# Critical thickness for channel cracking: a nitride film on silicon

## Problem

A blanket film of silicon nitride, grown by low-pressure chemical vapor deposition (LPCVD) on a silicon wafer, is taken to be stretched equally in all in-plane directions by a mismatch strain. A **channel crack** cuts through the film from the free surface to the interface and lengthens sideways, parallel to the surface. Make a first estimate of the thickness below which such a crack cannot advance, using the following model.

1. Film and substrate are isotropic and linear elastic, and strains are small. Both are assumed to have the same Young's modulus $E$ and Poisson's ratio $\nu$, obtained from the Hill average of the elastic constants of silicon.
2. The substrate is a half-space. The film is bonded to it and has a uniform thickness $h$, a traction-free top surface and a uniform mismatch strain $\varepsilon_m$. No external load acts.
3. There is one straight channel, normal to the surface and long compared with $h$. It neither enters the substrate nor opens the interface.
4. The channel advances quasi-statically when the energy released per unit of new crack area reaches the film toughness $\Gamma$ (Griffith's criterion). Crack area is counted once for the pair of faces.

The data are as follows.

| Quantity | Value | Origin |
|---|---|---|
| Silicon $C_{11}$ | 165.64 GPa | compiled value, Oses 2018 |
| Silicon $C_{12}$ | 63.94 GPa | compiled value, Oses 2018 |
| Silicon $C_{44}$ | 79.51 GPa | compiled value, Oses 2018 |
| Mismatch strain $\varepsilon_m$ | 0.005 | assumed |
| Film toughness $\Gamma$ | 5 J/m² | assumed |
| Thinner candidate film $h_1$ | 300 nm | given |
| Thicker candidate film $h_2$ | 600 nm | given |

Because the stiffness, strain and toughness of the film are assumed, the results describe this model film and are not measured properties of LPCVD nitride.

**Tasks**

- **(a)** Find the elastic constants of the model and the stress in the uncracked film.
- **(b)** Derive the steady-state energy release rate $G_{ss}$ of the channel and the critical thickness $h_c$.
- **(c)** Evaluate $h_c$ and decide whether a channel can advance in each candidate film.
- **(d)** Find the strain limit for the thicker film. Then find $h_c$ if the strain is 10% higher and the toughness 20% lower than their nominal values.
- **(e)** Find the substrate toughness needed to keep the channel out of the silicon, as premise 3 requires.

## Solution

Let $z$ be the depth below the free surface. The crack lies in the plane $x=0$ and advances along $y$. Tension is positive. The mismatch strain is the in-plane elastic strain needed to fit the film to the substrate, so $\varepsilon_m>0$ means that the film would shrink if it were detached.

### (a) Elastic constants and film stress

The bulk modulus of a cubic crystal is

$$
B=\frac{C_{11}+2C_{12}}{3}=97.84\ \mathrm{GPa}.
$$

Averaging over all orientations at uniform strain (Voigt) and at uniform stress (Reuss) gives two shear moduli:

$$
\mu_V=\frac{C_{11}-C_{12}+3C_{44}}{5}=68.05\ \mathrm{GPa},
$$

$$
\mu_R=\frac{5(C_{11}-C_{12})\,C_{44}}{4C_{44}+3(C_{11}-C_{12})}=64.88\ \mathrm{GPa}.
$$

The Hill average is their arithmetic mean, $\mu$ = 66.46 GPa. The isotropic relations between the moduli then give

$$
E=\frac{9B\mu}{3B+\mu}=162.6\ \mathrm{GPa},\qquad
\nu=\frac{3B-2\mu}{2(3B+\mu)}=0.223.
$$

A film of finite thickness exerts a finite force per unit width, which leaves a half-space unstrained. The film therefore takes up the whole mismatch: $\varepsilon_{xx}=\varepsilon_{yy}=\varepsilon_m$. The free surface makes $\sigma_{zz}=0$, and symmetry makes $\sigma_{xx}=\sigma_{yy}=\sigma$. Hooke's law reads $\varepsilon_m=(\sigma-\nu\sigma)/E$, so

$$
\sigma=\frac{E\,\varepsilon_m}{1-\nu}
=\frac{162.6\ \mathrm{GPa}\times 0.005 }{ 0.777 }
=1.046\ \mathrm{GPa}. \tag{1}
$$

This stress does not depend on $h$. The thickness enters through the energy balance of the crack.

### (b) Energy release rate and critical thickness

**Step 1: reduce the advancing channel to a cross-section.** Consider slices of the body normal to $y$. Far ahead of the crack front, a slice is uncracked. Far behind the front, a slice contains a fully opened crack of depth $h$. In steady state the region around the front moves along without changing its shape or its energy.

Advancing the front by a length $dL$ is then equivalent to replacing an uncracked slice of thickness $dL$ by a cracked one. Let $U(a)$ be the elastic energy released, per unit length along $y$, by a long crack of depth $a$. The advance releases $U(h)\,dL$ and creates a crack area $h\,dL$. Their ratio is

$$
G_{ss}=\frac{U(h)}{h}. \tag{2}
$$

The three-dimensional field at the front has dropped out, and the task is to find $U$.

**Step 2: identify the load on the crack.** By superposition, the cracked state is the uncracked state plus a correction that frees the crack faces of traction. For $a\le h$, the correction is the field of a uniform pressure $\sigma$ on both faces. The stress $\sigma_{yy}$ exerts no traction on the plane $x=0$ and adds nothing to this load.

Far behind the front, the correction is independent of $y$ and has no displacement along $y$. It is a plane-strain field, governed by the modulus

$$
\bar E=\frac{E}{1-\nu^2}=171.1\ \mathrm{GPa}. \tag{3}
$$

Film and substrate have the same elastic constants, so the correction is that of an edge crack in a homogeneous half-plane.

**Step 3: use the edge-crack solution.** For a crack of depth $a$, normal to the free surface of an isotropic half-plane and loaded by uniform pressure $\sigma$, Koiter's solution gives the opening-mode stress intensity factor

$$
K(a)=k\,\sigma\sqrt{\pi a}, \tag{4}
$$

with the dimensionless factor

$$
k=\exp\left[-\frac{1}{\pi}\int_0^\infty
\ln\left(1-\frac{t^2}{\sinh^2(\pi t/2)}\right)\frac{dt}{1+t^2}\right]=1.1215.
$$

Irwin's relation converts $K$ into the plane-strain energy release rate for deepening the crack:

$$
G_{ps}(a)=\frac{dU}{da}=\frac{K^2}{\bar E}=\frac{\pi k^2\sigma^2a}{\bar E}. \tag{5}
$$

**Step 4: integrate through the film.** The elastic energy of the final state does not depend on the order in which the crack was cut. We may therefore obtain $U(h)$ by deepening a long crack from $a=0$, where $U=0$, to $a=h$:

$$
U(h)=\int_0^h\frac{\pi k^2\sigma^2a}{\bar E}\,da=\frac{\pi k^2}{2}\,\frac{\sigma^2h^2}{\bar E}. \tag{6}
$$

Substitution in Eq. (2) gives

$$
G_{ss}=Z\,\frac{\sigma^2h\,(1-\nu^2)}{E},\qquad Z=\frac{\pi k^2}{2}=1.976. \tag{7}
$$

The released energy grows as $h^2$ and the crack area as $h$, which makes $G_{ss}$ proportional to $h$. The same steps for a shallower channel give $U(a)/a=Z\sigma^2a/\bar E$. Among channels confined to the film, the one of full depth thus has the largest driving force.

**Step 5: apply the fracture criterion.** Insert Eq. (1) into Eq. (7) and use $1-\nu^2=(1-\nu)(1+\nu)$:

$$
G_{ss}=Z\,\frac{1+\nu}{1-\nu}\,E\,\varepsilon_m^2\,h. \tag{8}
$$

Setting $G_{ss}=\Gamma$ and solving for the thickness gives

$$
\boxed{\,h_c=\frac{\Gamma\,(1-\nu)}{Z\,E\,(1+\nu)\,\varepsilon_m^2}=\frac{\Gamma\,\bar E}{Z\,\sigma^2}\,} \tag{9}
$$

The first form takes the mismatch strain as input, and the second takes the film stress. For $h<h_c$, lengthening the channel would consume more energy than it releases, so the channel cannot advance. For $h\ge h_c$, a long channel that is already present can run.

### Check of the coefficient from the crack opening

The coefficient $Z$ can be found without Eq. (4). Let $\delta(z)$ be the full opening between the faces far behind the front. As the traction on the faces is relaxed from $\sigma$ to zero, the opening grows linearly from zero to $\delta$, so

$$
U(h)=\frac{\sigma}{2}\int_0^h\delta(z)\,dz. \tag{10}
$$

Represent the opening by $N$ edge dislocations. The one at depth $\zeta_j$ opens the plane $x=0$ by $b_j$ between the surface and that depth, which turns the integral in Eq. (10) into $\sum_j b_j\zeta_j$. The solution for an edge dislocation in a half-plane, with its Burgers vector parallel to the free surface, gives the stress on the crack plane:

$$
\sigma_{xx}(z)=\frac{\bar E\,b_j}{4\pi}\,\frac{8z\,\zeta_j^2}{(z-\zeta_j)(z+\zeta_j)^3}.
$$

Place the dislocations at $\zeta_j=hv_j$ and require their summed stress to cancel $\sigma$ at the depths $z_i=hu_i$. Use the Gauss–Jacobi points for a crack with one singular end,

$$
v_j=\cos^2\frac{(2j-1)\pi}{4N+2},\qquad u_i=\cos^2\frac{i\pi}{2N+1},\qquad i,j=1,\dots,N.
$$

With $b_j=4\pi\sigma h\beta_j/\bar E$, the conditions become $N$ linear equations for the pure numbers $\beta_j$, and Eqs. (2) and (10) give the coefficient:

$$
\sum_{j=1}^{N}\frac{8u_iv_j^2\,\beta_j}{(u_i-v_j)(u_i+v_j)^3}=-1,\qquad
Z=2\pi\sum_{j=1}^{N}\beta_jv_j.
$$

For $N=20$ the result is $Z$ = 1.978, which differs from the value in Eq. (7) by 0.12%.

### (c) Critical thickness of the model film

A pascal is a joule per cubic meter, so a toughness divided by a modulus is a length. In the units of the data, 1 J/m² divided by 1 GPa is 1 nm. Equation (9) gives

$$
h_c=\frac{5\ \mathrm{J/m^2}\times 0.777 }{ 1.976\times 162.6\ \mathrm{GPa}\times 1.223\times(0.005)^2}
=396\ \mathrm{nm}.
$$

Dividing Eq. (8) by $\Gamma$ and using Eq. (9) gives $G_{ss}/\Gamma=h/h_c$. The two candidates compare as follows.

| Thickness (nm) | $G_{ss}$ (J/m²) | $G_{ss}/\Gamma$ | Long channel |
|---|---|---|---|
| 300 | 3.79 | 0.758 | cannot advance |
| 600 | 7.58 | 1.52 | can advance |

Both films carry the same stress, yet they lie on opposite sides of the threshold. A stress limit against channeling must therefore be stated together with a thickness.

### (d) Strain limit and process margin

Solving $G_{ss}=\Gamma$ for the strain at the fixed thickness $h_2$ gives

$$
\varepsilon_c=\sqrt{\frac{\Gamma\,(1-\nu)}{Z\,E\,(1+\nu)\,h_2}}
=\varepsilon_m\sqrt{\frac{h_c}{h_2}}. \tag{11}
$$

The limit is a strain of 0.406%, which by Eq. (1) corresponds to a stress of 0.849 GPa. To stop channeling in the 600 nm film, the mismatch strain must fall by more than 18.8% of its nominal value. At unchanged strain, the toughness would instead have to exceed 7.58 J/m².

For the process margin, Eq. (9) shows that $h_c\propto\Gamma/\varepsilon_m^2$ at fixed elastic constants. A fractional rise $p$ in strain and a fractional loss $q$ in toughness change the critical thickness to

$$
h_c'=h_c\,\frac{1-q}{(1+p)^2}. \tag{12}
$$

With $p$ = 10% and $q$ = 20%, the factor multiplying $h_c$ is 0.661, and $h_c'$ = 262 nm. This is below $h_1$. The 300 nm film, which resists channeling at the nominal values, reaches $G_{ss}/\Gamma$ = 1.15 at this process corner, and a long channel can advance in it.

The process margin of Eq. (12) appears as a change of slope when $G_{ss}/\Gamma$ is plotted against thickness at fixed elastic constants, once for the nominal values and once with the strain 10% higher and the toughness 20% lower. The nominal line reaches the threshold $G_{ss}=\Gamma$ at $h_c$ = 396 nm, between the two candidate films. The steeper line of the process corner reaches it already at $h_c'$ = 262 nm, so both $h_1$ and $h_2$ then lie in the range where a long channel can advance.

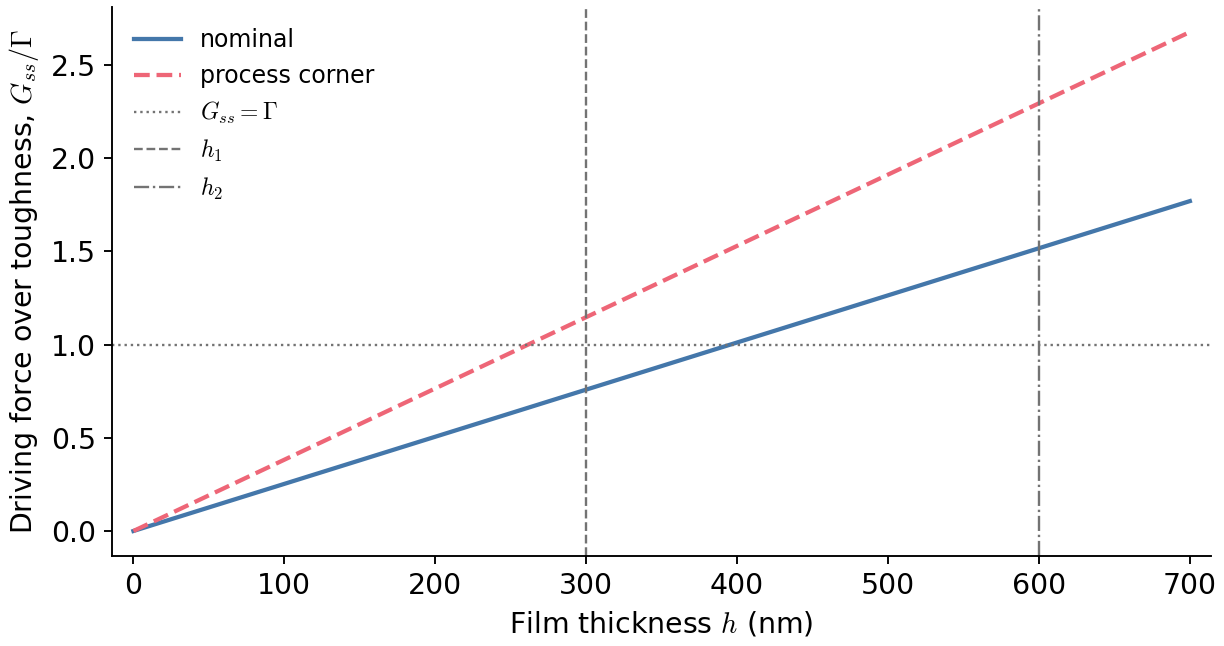

### (e) Condition for the channel to stay in the film

Behind the front, the lower edge of the crack rests on the interface. Its driving force for moving down into the substrate is Eq. (5) at $a=h$. Comparison with Eq. (7) gives

$$
G_{ps}(h)=\frac{\pi k^2\sigma^2h}{\bar E}=2\,G_{ss}. \tag{13}
$$

The factor 2 arises because $G_{ss}$ is the average over the film thickness of a function that rises linearly from zero to $G_{ps}(h)$.

Let $\Gamma_s$ be the toughness of the substrate. By Griffith's criterion the lower edge stays at the interface if $\Gamma_s>2G_{ss}$. At the critical thickness this requires $\Gamma_s>2\Gamma$ = 10 J/m². For the 600 nm film it requires $\Gamma_s$ > 15.2 J/m².

Suppose instead that $\Gamma_s<2\Gamma$. At $h=h_c$, a channel of depth $h$ releases just the energy that it consumes. Deepening it by a small amount $\Delta a$ releases a further $2\Gamma\,\Delta a$ per unit length and costs $\Gamma_s\,\Delta a$, to first order in $\Delta a$. The deeper channel has an energy surplus, so by continuity it can also advance in a film somewhat thinner than $h_c$.

The critical thickness of 396 nm is therefore the channeling threshold of the model film under premises 1 to 4: equal isotropic elasticity, a half-space substrate, uniform equibiaxial strain and one long channel above an intact interface. Confinement of that channel to the film at the threshold requires a substrate toughness above 10 J/m².